# Linear T⊗e coupling: three displaced oscillators

An orbital triplet coupled linearly to a doubly degenerate vibration has a Hamiltonian that is diagonal in one fixed electronic basis. On this page we derive that form from symmetry and solve it as three displaced two-dimensional oscillators. We then show that the ground triplet has no tunnelling splitting, calculate the vibrational overlap of two wells, and evaluate the results for a model of the ${}^5T_2$ term of Cr²⁺ in ZnSe.

## 1. Premises and conventions

The results hold under the following five premises.

1. **Electronic space.** The undistorted site has the point group $T_d$, with the axes $x,y,z$ along its three twofold axes. We keep one orbital triplet $T_2$ and leave out its coupling to other terms. Its real, orthonormal states $|1\rangle,|2\rangle,|3\rangle$ transform as $yz$, $zx$, $xy$.
2. **Fixed basis.** These three states do not depend on the nuclear coordinates, so the nuclear momentum acts on the vibrational factor of a wavefunction and leaves the electronic factor unchanged.
3. **Vibration.** We keep one pair of coordinates of symmetry $e$, written $\mathbf Q=(Q_\theta,Q_\varepsilon)$, which transform as $2z^2-x^2-y^2$ and $\sqrt3\,(x^2-y^2)$. They have the dimension of length and conjugate momenta $\mathbf P=(P_\theta,P_\varepsilon)$. The vibration is harmonic, with a mass $M$ and a force constant $K>0$ that are the same for the three electronic states.
4. **Coupling.** The distortion adds a Hermitian $3\times3$ matrix $W(\mathbf Q)$ to the electronic energy. This matrix is linear in $\mathbf Q$ and is invariant when an operation of $T_d$ acts on the electrons and on the distortion together. The zero of energy is the electronic energy of the triplet at $\mathbf Q=0$.
5. **Spin and fields.** The Hamiltonian contains no spin operator, external field or static strain. A total spin $S$ therefore multiplies each degeneracy by $2S+1$.

With $\mathbb 1$ the unit matrix of the triplet, the Hamiltonian is

$$H=h_0\,\mathbb 1+W(\mathbf Q),\qquad h_0=\frac{\mathbf P^2}{2M}+\frac K2\,\mathbf Q^2. \tag{1}$$

The angular frequency $\omega$ and the oscillator length $\ell$ are defined by

$$\omega=\sqrt{K/M},\qquad \ell=\sqrt{\frac{\hbar}{M\omega}},\qquad\text{so that}\qquad K\ell^2=\hbar\omega. \tag{2}$$

## 2. Symmetry fixes the coupling up to one constant

**Step 1: the twofold rotations make $W$ diagonal.** A rotation by $\pi$ about a coordinate axis reverses two of the coordinates $x,y,z$. It leaves their squares unchanged, and hence leaves $Q_\theta$ and $Q_\varepsilon$ unchanged. On the electronic states the rotations about $x$, $y$ and $z$ act as

$$\mathrm{diag}(1,-1,-1),\qquad \mathrm{diag}(-1,1,-1),\qquad \mathrm{diag}(-1,-1,1).$$

For any two different states $j$ and $k$, one of these rotations gives them opposite signs. Invariance then requires $W_{jk}(\mathbf Q)=-W_{jk}(\mathbf Q)$, so every off-diagonal element vanishes.

**Step 2: a mirror plane fixes one diagonal element.** The reflection that exchanges $x$ and $y$ leaves $|3\rangle$ and $Q_\theta$ unchanged and reverses $Q_\varepsilon$. The linear function $W_{33}$ therefore contains no term in $Q_\varepsilon$. We define the real coupling constant $V$, including its sign, by

$$W_{33}=-VQ_\theta,$$

and we take $V\neq0$.

**Step 3: the threefold rotation gives the other two.** The rotation about $[111]$ that relabels the axes as $x\to y\to z\to x$ turns $|3\rangle$ into $|1\rangle$ and $|1\rangle$ into $|2\rangle$. Applied once and twice to the form $2z^2-x^2-y^2$, it gives

$$2x^2-y^2-z^2=-\tfrac12\,(2z^2-x^2-y^2)+\tfrac{\sqrt3}{2}\,\sqrt3\,(x^2-y^2),$$

$$2y^2-z^2-x^2=-\tfrac12\,(2z^2-x^2-y^2)-\tfrac{\sqrt3}{2}\,\sqrt3\,(x^2-y^2).$$

The coordinates of tetragonal distortion along $x$, $y$ and $z$ are thus

$$X=-\tfrac12Q_\theta+\tfrac{\sqrt3}{2}Q_\varepsilon,\qquad Y=-\tfrac12Q_\theta-\tfrac{\sqrt3}{2}Q_\varepsilon,\qquad Z=Q_\theta.$$

Invariance requires $|1\rangle$ to couple to $X$, and $|2\rangle$ to $Y$, as $|3\rangle$ couples to $Z$. Hence $W=-V\,\mathrm{diag}(X,Y,Z)$. Each operation of $T_d$ permutes $X,Y,Z$ in the same way as it permutes the three states, apart from signs of the states that cancel in a diagonal element, so this matrix is invariant under the whole group. In terms of $Q_\theta$ and $Q_\varepsilon$ it reads

$$W=V\,(Q_\theta E_\theta+Q_\varepsilon E_\varepsilon), \tag{3}$$

$$E_\theta=\mathrm{diag}\left(\tfrac12,\tfrac12,-1\right),\qquad E_\varepsilon=\mathrm{diag}\left(-\tfrac{\sqrt3}{2},\tfrac{\sqrt3}{2},0\right).$$

These two matrices set the normalisation of $V$ for the rest of the page. They commute, and they satisfy $E_\theta^2+E_\varepsilon^2=\mathbb 1$.

## 3. Separation into three oscillators

We collect the $j$-th diagonal entries of $E_\theta$ and $E_\varepsilon$ into a vector $\mathbf e_j$ in the plane of $\mathbf Q$:

$$\mathbf e_1=\left(\tfrac12,-\tfrac{\sqrt3}{2}\right),\qquad \mathbf e_2=\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad \mathbf e_3=(-1,0).$$

Direct multiplication gives

$$|\mathbf e_j|=1,\qquad \mathbf e_j\cdot\mathbf e_k=-\tfrac12\quad(j\ne k). \tag{4}$$

By Eq. (3), $W_{jj}=V\,\mathbf e_j\cdot\mathbf Q$. The operator $h_0$ does not change the electronic state (premise 2), so Eq. (1) becomes

$$H=\sum_{j=1}^3|j\rangle\langle j|\;h_j,\qquad h_j=\frac{\mathbf P^2}{2M}+U_j(\mathbf Q),\qquad U_j=\frac K2\,\mathbf Q^2+V\,\mathbf e_j\cdot\mathbf Q. \tag{5}$$

A general state has the form $\Psi=\sum_j\psi_j(\mathbf Q)\,|j\rangle$. Inserting it into $H\Psi=E\Psi$ and projecting on $\langle j|$ gives three uncoupled equations, $h_j\psi_j=E\psi_j$.

Since $|\mathbf e_j|=1$, completing the square gives

$$U_j=\frac K2\left|\mathbf Q+\frac VK\,\mathbf e_j\right|^2-\frac12\,\frac{V^2}{K}=\frac K2\,|\mathbf Q-\mathbf q_j|^2-E_{\rm JT}, \tag{6}$$

where the position of the minimum and the Jahn–Teller energy are

$$\mathbf q_j=-\frac VK\,\mathbf e_j,\qquad E_{\rm JT}=\frac12\,\frac{V^2}{K}. \tag{7}$$

Each $U_j$ is an isotropic paraboloid with the original force constant $K$, lowered by $E_{\rm JT}$ and displaced from the origin by the distance $Q_0=|V|/K$. The third well lies at $Q_\theta=V/K$, $Q_\varepsilon=0$, which is a tetragonal distortion along $z$. The first and second wells are the same distortion along $x$ and along $y$.

By Eq. (4), $|\mathbf e_j-\mathbf e_k|^2=1+1+1=3$ for $j\neq k$. The three minima therefore form an equilateral triangle whose side $d$ obeys

$$d^2=|\mathbf q_j-\mathbf q_k|^2=\frac{3V^2}{K^2}=\frac{6E_{\rm JT}}{K}. \tag{8}$$

## 4. Levels and eigenstates

A displacement by $\mathbf q_j$ is produced by the unitary operator

$$D_j=\exp\left(-\frac{i}{\hbar}\,\mathbf q_j\cdot\mathbf P\right).$$

It commutes with $\mathbf P$. The canonical commutation relations give $D_j\mathbf QD_j^\dagger=\mathbf Q-\mathbf q_j$, because the commutator of the exponent with $\mathbf Q$ is the constant $-\mathbf q_j$ and the higher commutators vanish. Equations (5) and (6) then give

$$h_j=D_j\,h_0\,D_j^\dagger-E_{\rm JT}.$$

A unitary transformation preserves the spectrum, so each $h_j$ has the levels of $h_0$ lowered by $E_{\rm JT}$.

The operator $h_0$ is a sum of two one-dimensional harmonic oscillators. Each has the levels $(m+\tfrac12)\hbar\omega$ with $m=0,1,2,\dots$ and the normalised eigenfunctions

$$\phi_m(u)=\frac{H_m(u/\ell)\,e^{-u^2/2\ell^2}}{\sqrt{2^m\,m!\,\sqrt\pi\,\ell}},$$

where $H_m$ is the Hermite polynomial with $H_0=1$ and $H_1(t)=2t$. The eigenstates and levels of $H$ are therefore

$$\Psi_{j,n_\theta,n_\varepsilon}=\phi_{n_\theta}(Q_\theta-q_{j\theta})\,\phi_{n_\varepsilon}(Q_\varepsilon-q_{j\varepsilon})\,|j\rangle, \tag{9}$$

$$E_n=-E_{\rm JT}+(n+1)\,\hbar\omega,\qquad n=n_\theta+n_\varepsilon=0,1,2,\dots \tag{10}$$

The oscillator functions are complete for each $j$, so Eq. (9) is a complete set and Eq. (10) is the whole spectrum. No expansion in $V$ has been made, and both equations hold at any coupling strength within the premises.

A given $n$ can be divided between $n_\theta$ and $n_\varepsilon$ in $n+1$ ways, and $j$ takes three values. Level $n$ thus has the degeneracy $3(n+1)$, or $3(n+1)(2S+1)$ with spin. The spacings and degeneracies are those of the uncoupled problem: the coupling lowers the whole ladder by $E_{\rm JT}$ and displaces the wavefunctions.

## 5. Potential sheets and non-adiabatic coupling

The adiabatic states $|a_j(\mathbf Q)\rangle$ are the eigenvectors of the potential matrix $\tfrac12K\mathbf Q^2\,\mathbb 1+W(\mathbf Q)$ at fixed $\mathbf Q$. If a state is expanded as $\sum_k\psi_k(\mathbf Q)\,|a_k(\mathbf Q)\rangle$, the product rule applied to the kinetic energy adds to the equation for $\psi_j$ the non-adiabatic terms

$$-\frac{\hbar^2}{2M}\sum_k\Big(2\,\langle a_j|\nabla a_k\rangle\cdot\nabla+\langle a_j|\nabla^2a_k\rangle\Big)\psi_k,$$

where $\nabla$ differentiates with respect to $\mathbf Q$.

Here the potential matrix is diagonal at every $\mathbf Q$. We can choose $|a_j\rangle=|j\rangle$ throughout the plane, which means labelling the sheets $U_j$ by their electronic state and not by their order in energy. These eigenvectors are constant, so all the non-adiabatic terms vanish. The Born–Oppenheimer products of Eq. (9) are for this reason eigenstates of the full Hamiltonian.

Two levels of a real symmetric $2\times2$ block coincide when its diagonal elements are equal and its off-diagonal element is zero. The second condition holds identically here, which leaves one condition on two coordinates. By Eq. (6), the sheets $U_j$ and $U_k$ cross along the whole straight line of points equidistant from $\mathbf q_j$ and $\mathbf q_k$. The three crossing lines meet at $\mathbf Q=0$, where the triplet is degenerate.

The lowest point of a crossing line is the midpoint between the two minima, at the distance $d/2$ from each. Its height above the minima follows from Eqs. (6) and (8):

$$E_{\rm b}=\frac K2\left(\frac d2\right)^2=\frac34\,E_{\rm JT}. \tag{11}$$

The third minimum is at the distance $3Q_0/2$ from this point, so the third sheet lies higher there, at $\tfrac94E_{\rm JT}$ above the minima. Hence $E_{\rm b}$ is the barrier between two wells on the lower envelope of the three sheets. At the bottom of one well, the other two sheets lie higher by the vertical gap

$$E_{\rm v}=U_k(\mathbf q_j)-U_j(\mathbf q_j)=\frac K2\,d^2=3E_{\rm JT}. \tag{12}$$

## 6. The ground triplet has no tunnelling splitting

Setting $n_\theta=n_\varepsilon=0$ in Eq. (9) gives the three ground states

$$\Psi_j=\chi_j(\mathbf Q)\,|j\rangle,\qquad \chi_j=\frac{1}{\sqrt\pi\,\ell}\exp\left(-\frac{|\mathbf Q-\mathbf q_j|^2}{2\ell^2}\right). \tag{13}$$

A tunnelling splitting would require a matrix element of $H$ between states in different wells. Each such element factorises into an electronic and a vibrational part, and for $j\ne k$

$$\langle\Psi_j|\Psi_k\rangle=\langle j|k\rangle\,\langle\chi_j|\chi_k\rangle=0,\qquad \langle\Psi_j|H|\Psi_k\rangle=\langle j|k\rangle\,\langle\chi_j|h_k|\chi_k\rangle=0. \tag{14}$$

Both vanish through the electronic factor, whatever the overlap of the vibrational functions. The matrix of $H$ among the three states is $E_0$ times the unit matrix, so the level is unsplit. A system prepared in $\Psi_j$ acquires the phase $e^{-iE_0t/\hbar}$ and stays in well $j$. The barrier does not enter Eq. (14), so this conclusion also holds when $E_{\rm b}$ is smaller than the zero-point energy $\hbar\omega$.

The ground triplet keeps the symmetry of the electronic term. An operation of $T_d$ that takes $|j\rangle$ to $\pm|k\rangle$ acts on the plane of $\mathbf Q$ as a rotation or reflection carrying $\mathbf q_j$ to $\mathbf q_k$. It therefore takes $\chi_j$ to $\chi_k$, and $\Psi_j$ to $\pm\Psi_k$ with the same sign. The three vibronic states transform with the same matrices as the three electronic states and form a $T_2$ triplet.

## 7. Vibrational overlap of two wells

### Ground states

For $j\ne k$ we define $\gamma=\langle\chi_j|\chi_k\rangle$. Equation (13) gives

$$\gamma=\frac{1}{\pi\ell^2}\int d^2Q\;\exp\left(-\frac{|\mathbf Q-\mathbf q_j|^2+|\mathbf Q-\mathbf q_k|^2}{2\ell^2}\right).$$

With the midpoint $\mathbf c=(\mathbf q_j+\mathbf q_k)/2$, the cross terms of the two squares cancel:

$$|\mathbf Q-\mathbf q_j|^2+|\mathbf Q-\mathbf q_k|^2=2\,|\mathbf Q-\mathbf c|^2+\frac{d^2}{2}.$$

The integral of $\exp(-|\mathbf Q-\mathbf c|^2/\ell^2)$ over the plane is $\pi\ell^2$, which cancels the prefactor and leaves $\gamma=\exp(-d^2/4\ell^2)$. We introduce the dimensionless coupling strength $\kappa$ and use Eqs. (2) and (8):

$$\kappa=\frac{E_{\rm JT}}{\hbar\omega},\qquad \frac{d^2}{\ell^2}=\frac{6E_{\rm JT}}{K\ell^2}=6\kappa. \tag{15}$$

The overlap of any two wells is therefore

$$\boxed{\;\gamma=\exp\left(-\frac{3E_{\rm JT}}{2\hbar\omega}\right)\;} \tag{16}$$

### Excited states

The function $\chi_j$ can also be expanded in the eigenfunctions of another well $k$. That well is isotropic, so we may count its quanta along any two perpendicular axes, and we take one axis along $\mathbf q_j-\mathbf q_k$. In the perpendicular direction $\chi_j$ and $\chi_k$ have the same Gaussian factor, and no quanta appear.

Along the chosen axis, let $b$ and $b^\dagger$ be the ladder operators of well $k$, with $[b,b^\dagger]=1$ and momentum $P_\parallel=i\hbar\,(b^\dagger-b)/(\sqrt2\,\ell)$. Translation by $d$ turns $\chi_k$ into $\chi_j$:

$$\chi_j=e^{-idP_\parallel/\hbar}\chi_k=e^{\beta(b^\dagger-b)}\chi_k,\qquad \beta=\frac{d}{\sqrt2\,\ell},$$

where $\beta^2=3\kappa$ by Eq. (15). Because $[b,b^\dagger]$ is a number, the Baker–Campbell–Hausdorff formula factorises the exponential as $e^{-\beta^2/2}\,e^{\beta b^\dagger}e^{-\beta b}$. The last factor leaves $\chi_k$ unchanged, and $(b^\dagger)^n\chi_k$ is $\sqrt{n!}$ times the normalised state with $n$ quanta. The amplitude of that state is thus $e^{-\beta^2/2}\beta^n/\sqrt{n!}$, and the weight of level $n$ of well $k$ in $\chi_j$ is

$$w_n=e^{-3\kappa}\,\frac{(3\kappa)^n}{n!}. \tag{17}$$

This is a Poisson distribution with unit sum and mean $3\kappa$. Its first term is $w_0=\gamma^2$, in agreement with Eq. (16). Its mean excitation energy is $3\kappa\,\hbar\omega=3E_{\rm JT}$, which equals the vertical gap of Eq. (12).

## 8. Electronic operators within the ground triplet

Let $A$ be an electronic operator that does not depend on $\mathbf Q$, with elements $A_{jk}=\langle j|A|k\rangle$. Its elements between the ground states factorise as in Eq. (14):

$$\langle\Psi_j|A|\Psi_k\rangle=\begin{cases}A_{jj},&j=k,\\ \gamma\,A_{jk},&j\ne k.\end{cases} \tag{18}$$

Diagonal operators, such as $E_\theta$ and $E_\varepsilon$, keep their full size. Off-diagonal operators are multiplied by $\gamma$, which is called the Ham reduction factor.

The orbital angular momentum $\mathbf L$ is Hermitian and has purely imaginary elements between real states, so its diagonal elements vanish. Within the ground triplet its matrix is therefore $\gamma$ times its electronic matrix. If a spin–orbit term $\lambda\,\mathbf L\cdot\mathbf S$ with constant $\lambda$ is added as a perturbation, its matrix within the ground level is that of $\gamma\lambda\,\mathbf L\cdot\mathbf S$.

By Eq. (17), the squared elements of $A$ from $\Psi_j$ to the states of level $n$ in another well $k$ add up to $|A_{kj}|^2w_n$. Their sum over $n$ is $|A_{kj}|^2$. The ground level retains the fraction $\gamma^2$ of this total, and the remainder connects $\Psi_j$ to vibrationally excited levels.

## 9. Numerical illustration: a model of Cr²⁺ in ZnSe

We model Cr²⁺ on a zinc site as a ${}^5T_2$ term, with $S=2$, coupled to one $e$ vibration of its four selenium neighbours. The chromium ion and the rest of the crystal are held fixed. The neighbours are placed at the undistorted zinc-blende positions $\tfrac a4(\sigma_x,\sigma_y,\sigma_z)$, where each $\sigma$ is $\pm1$ and $\sigma_x\sigma_y\sigma_z=1$. The compiled room-temperature lattice constant of ZnSe, $a$ = 5.6676 Å (Albrecht 1997), gives a bond length $\sqrt3\,a/4$ = 2.45 Å.

The displacement of each neighbour is taken along the gradients of the two quadratic forms of premise 3:

$$\mathbf u=\frac{Q_\theta}{2\sqrt6}\,(-\sigma_x,-\sigma_y,2\sigma_z)+\frac{Q_\varepsilon}{2\sqrt2}\,(\sigma_x,-\sigma_y,0). \tag{19}$$

This vector is perpendicular to the undistorted bond and has the length $|\mathbf Q|/2$. The kinetic energy of the four atoms is then $\tfrac12m_{\rm Se}\dot{\mathbf Q}^2$, so $M$ is the mass of one selenium atom, 78.97 amu.

We assume a vibrational quantum $\hbar\omega$ = 10 meV and a coupling constant $V$ = −0.4 eV/Å. The following values rest on these two assumed parameters and are properties of the model.

| Quantity | Formula | Value |
|---|---|---|
| Force constant | $K=M\omega^2$ | 1.89 eV/Å² |
| Oscillator length | $\ell=\sqrt{\hbar/M\omega}$ | 0.0728 Å |
| Displacement of a well | $Q_0=\lvert V\rvert/K$ | 0.212 Å |
| Distance between wells | $d=\sqrt3\,Q_0$ | 0.367 Å |
| Jahn–Teller energy | $E_{\rm JT}=\frac12\,\frac{V^2}{K}$ | 42.3 meV |
| Coupling strength | $\kappa=E_{\rm JT}/\hbar\omega$ | 4.23 |
| Barrier | $E_{\rm b}=3E_{\rm JT}/4$ | 31.8 meV |
| Vertical gap | $E_{\rm v}=3E_{\rm JT}$ | 127 meV |
| Ground level | $E_0=-E_{\rm JT}+\hbar\omega$ | −32.3 meV |
| Overlap of two wells | $\gamma=e^{-3\kappa/2}$ | 0.00174 |

At the bottom of a well each neighbour is displaced by $Q_0/2$ = 0.106 Å. In the third well $Q_\theta=V/K$ is negative, so Eq. (19) describes a tetrahedron flattened along $z$. The two Se–Cr–Se angles bisected by the $z$ axis are given by

$$\tan\frac\Theta2=\sqrt2\;\frac{a/4-Q_\theta/(2\sqrt6)}{a/4+Q_\theta/\sqrt6},$$

and they open from 109.5° at the undistorted site to 114.4°.

With spin, the ground level is 15-fold degenerate. The next level lies 10 meV higher and is 30-fold degenerate. The wells are separated by 5.04 oscillator lengths, and the ground function of one well contains on average $3\kappa$ = 12.7 quanta of another. By Eq. (18), the matrices of $E_\theta$ and $E_\varepsilon$ within the ground level keep their full size, while those of the orbital angular momentum and of the spin–orbit term are multiplied by $\gamma$ = 0.00174.

The plot below shows the three sheets $U_j$ of this model along the line through the minima of wells 1 and 2, on which $Q_\theta=Q_0/2$ = 0.106 Å is fixed. The sheets $U_1$ and $U_2$ cross without a gap at $Q_\varepsilon=0$, at the height $E_{\rm b}$ = 31.8 meV above the minima, while the ground level lies only $\hbar\omega$ = 10 meV above them. At the bottom of either well the other two sheets meet, higher by the vertical gap $E_{\rm v}$ = 127 meV.

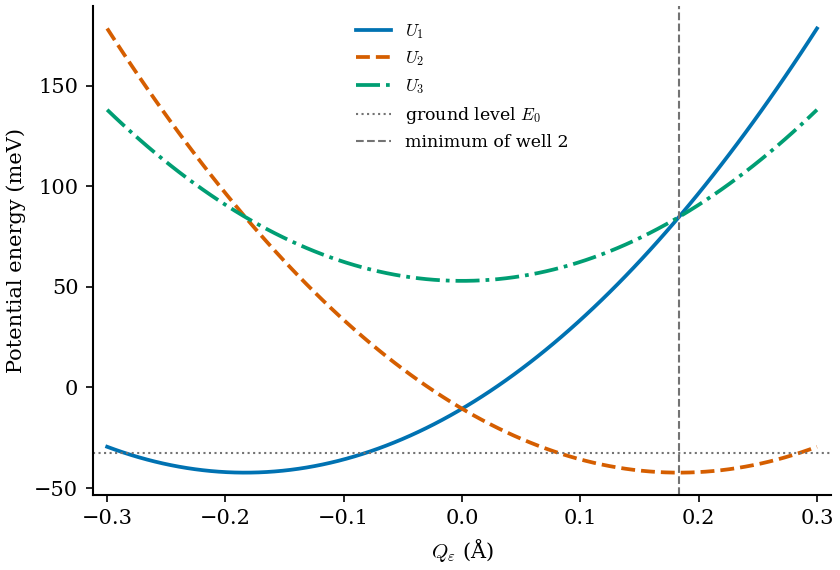

